How do I find the best layer count for a tapered 3D NAND hole from its top diameters, and with what error?

I have five memory stacks with a layer pitch h = 40 nm, each pierced in a single etch. The holes are to sit on a square grid with a wall of at least w = 20 nm between neighbours. Here are the top diameters D for N layers (made up for the exercise and rounded to the nanometre):

N = 64: D = 114 nm
N = 96: D = 122 nm
N = 128: D = 135 nm
N = 160: D = 144 nm
N = 192: D = 159 nm

The readings have independent errors of zero mean and standard deviation σ = 2 nm, rounding included. I know neither the bottom diameter nor the taper angle. What are they, which N gives the most cells per area, and how well do my data fix that optimum?

Answer

The model

Take each hole as a truncated cone of height Nh, with bottom diameter d and a sidewall at an angle θ > 0 from the vertical, widening upwards. Assume that d and θ do not depend on N, and that each hole carries one cell per layer.

Then D = d + 2Nh tan θ. The wall is thinnest at the top, so the tightest pitch is p = D + w, or

p = a + bN, with a = d + w and b = 2h tan θ.

The number of cells per unit array area is n = N/p². Treating N as continuous,

dn/dN = (a − bN)/(a + bN)³.

This changes sign once, from positive to negative, so the density is greatest at

N* = a/b = a/(2h tan θ).

There the pitch is p* = 2a, twice its taper-free value, and the density is n* = 1/(4ab). The task is therefore to infer the intercept and slope of a straight line.

The fit

Form the M = 5 pitches pᵢ = Dᵢ + w. Let ⟨N⟩ be the mean layer count, uᵢ = Nᵢ − ⟨N⟩ and S = Σuᵢ². Write the line as p = P + bu and minimise Σ(pᵢ − P − buᵢ)². Because Σuᵢ = 0, the two conditions decouple:

P = Σpᵢ/M, b = Σuᵢpᵢ/S, a = P − b⟨N⟩.

Your data give ⟨N⟩ = 128, S = 10240 and P = 154.8 nm. The squared residuals, summed and divided by σ², give χ² = 3.1, against an expectation of M − 2 = 3 under the model.

Errors of the parameters

P and b are linear in the readings, so independent errors give

var P = σ²/M, var b = σ²/S, cov(P, b) = σ²Σuᵢ/(MS) = 0.

The fitted line, evaluated at any N, is off by δp(N) = δa + Nδb = δP + (N − ⟨N⟩)δb. Its standard error is thus

s(N) = σ√[1/M + (N − ⟨N⟩)²/S].

The error of a, and of d = a − w, is s(0). For θ = arctan(b/2h), first-order propagation gives δθ = cos²θ δb/(2h), in radians. The inferred parameters are

a = 110.0 ± 2.7 nm,
d = 90.0 ± 2.7 nm,
b = 0.350 ± 0.020 nm per layer,
θ = 0.251° ± 0.014°.

Intercept and slope are correlated: cov(a, b) = −⟨N⟩σ²/S, a correlation coefficient of -0.94.

Errors of the optimum

To first order in the errors, and using 1/b = N*/a,

δN*/N* = δa/a − δb/b = (δa − N*δb)/a = δp(−N*)/a,

δn*/n* = −δa/a − δb/b = −(δa + N*δb)/a = −δp(N*)/a.

The relative standard errors are therefore s(−N*)/a for the position of the peak and s(N*)/a for its height. The position depends on the line extrapolated back to −N*, where it crosses zero, while the height depends on the line at +N*, which is closer to your data. The results are

N* = 314 ± 25 layers, a relative error of 8.0%,
p* = 220 ± 5 nm,
n* = 6490 cells per µm², with a relative error of 3.4%.

Treating a and b as independent would give 6.2% for both N* and n*, too little for the first and too much for the second. Since N* exceeds your largest layer count, these results use the premise of constant d and θ beyond the measured stacks.

Errors shared by all readings

A common offset c in the diameters leaves b and the residuals unchanged, so χ² cannot reveal it. It shifts a by c, which multiplies N* by 1 + c/a and divides n* by the same factor. An assumed offset of 2 nm would raise N* by 1.8%. An error in h changes the inferred θ but leaves N* and n* alone, because a and b were fitted against the layer count.

The cost of missing the peak

With x = N/N*, the density is

n/n* = 4x/(1 + x)² = 1 − [(1 − x)/(1 + x)]²,

so the loss is of second order in the miss. If you build the estimated number of layers and the true optimum is one standard error lower, you lose 0.17% of the peak density; if it is one standard error higher, you lose 0.15%. By the same formula, your tallest stack, with 192 layers, already reaches 94% of the fitted peak density with 61% of the optimal layer count.

The plot below shows the density n = N/(a + bN)² for the fitted a = 110.0 nm and b = 0.350 nm per layer, together with your five stacks and the curves obtained by shifting the pitch by ±s(N). Your stacks all lie on the rising side, and the error band widens beyond them. The maximum at N* = 314 is so flat that a miss of 25 layers costs far less density than the uncertainty in its height.

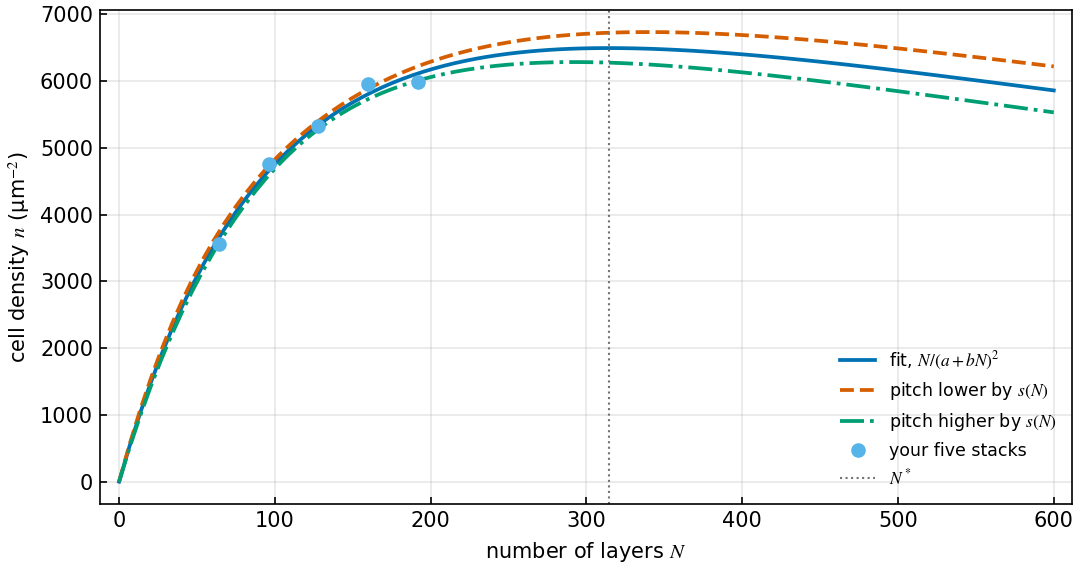

